# Tunnel coupling for capacitance readout of a double quantum dot

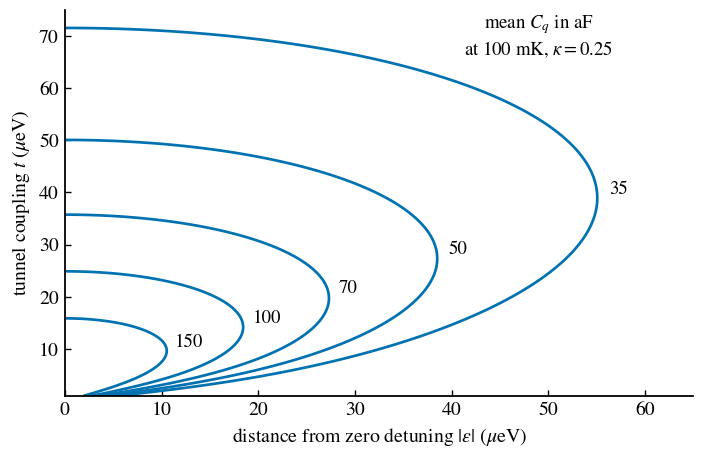

An electron shared between two quantum dots adds a quantum capacitance $C_q$ to a nearby gate, which a resonator can sense. Its size depends on the tunnel coupling $t$ and on the detuning $\varepsilon$, the energy difference between the dots without tunnelling. The contours come from a two-level model with thermal populations that stay fixed during a probe cycle. Within each contour, towards the vertical axis, $C_q$ exceeds the labelled value.

**Choice for a drifting device.** If the readout needs a minimum $C_q$ while charge noise or drift shifts the detuning, the best coupling is the height of the rightmost point of the matching contour. No other $t$ tolerates so large an offset. For 35 aF this point lies near $|\varepsilon| = 55\ \mu$eV and $t = 39\ \mu$eV. The lever-arm difference $\kappa = 0.25$ converts the offset into a gate-voltage tolerance of about $\pm 55/0.25 = \pm 220\ \mu$V. A requirement of 50 aF is treated in the same way, from the tip of the next contour inward.

**Choice for a stable device.** If the detuning can be held at zero, a smaller $t$ gives more signal. At $t = 10\ \mu$eV the centre lies inside the 150 aF contour, but $C_q$ falls below 50 aF at an offset of about $27\ \mu$eV, whereas the tip of the 50 aF contour reaches about $38\ \mu$eV.

**Rule and limit.** When the level gap $\sqrt{\varepsilon^2+4t^2}$ is large compared with $k_BT$, $C_q \propto t^2/(\varepsilon^2+4t^2)^{3/2}$. For a given offset this is largest at $t = |\varepsilon|/\sqrt{2} \approx 0.71\,|\varepsilon|$, in agreement with the outermost tip. The tip of the 150 aF contour has a clearly higher ratio. There the gap is only a few times $k_BT = 8.6\ \mu$eV, and the excited state, whose $C_q$ is negative, cancels part of the signal; a larger $t$ widens the gap and reduces this loss.

For another device at the same temperature, the contour labels scale as $\kappa^2$: half the lever-arm difference leaves a quarter of the capacitance.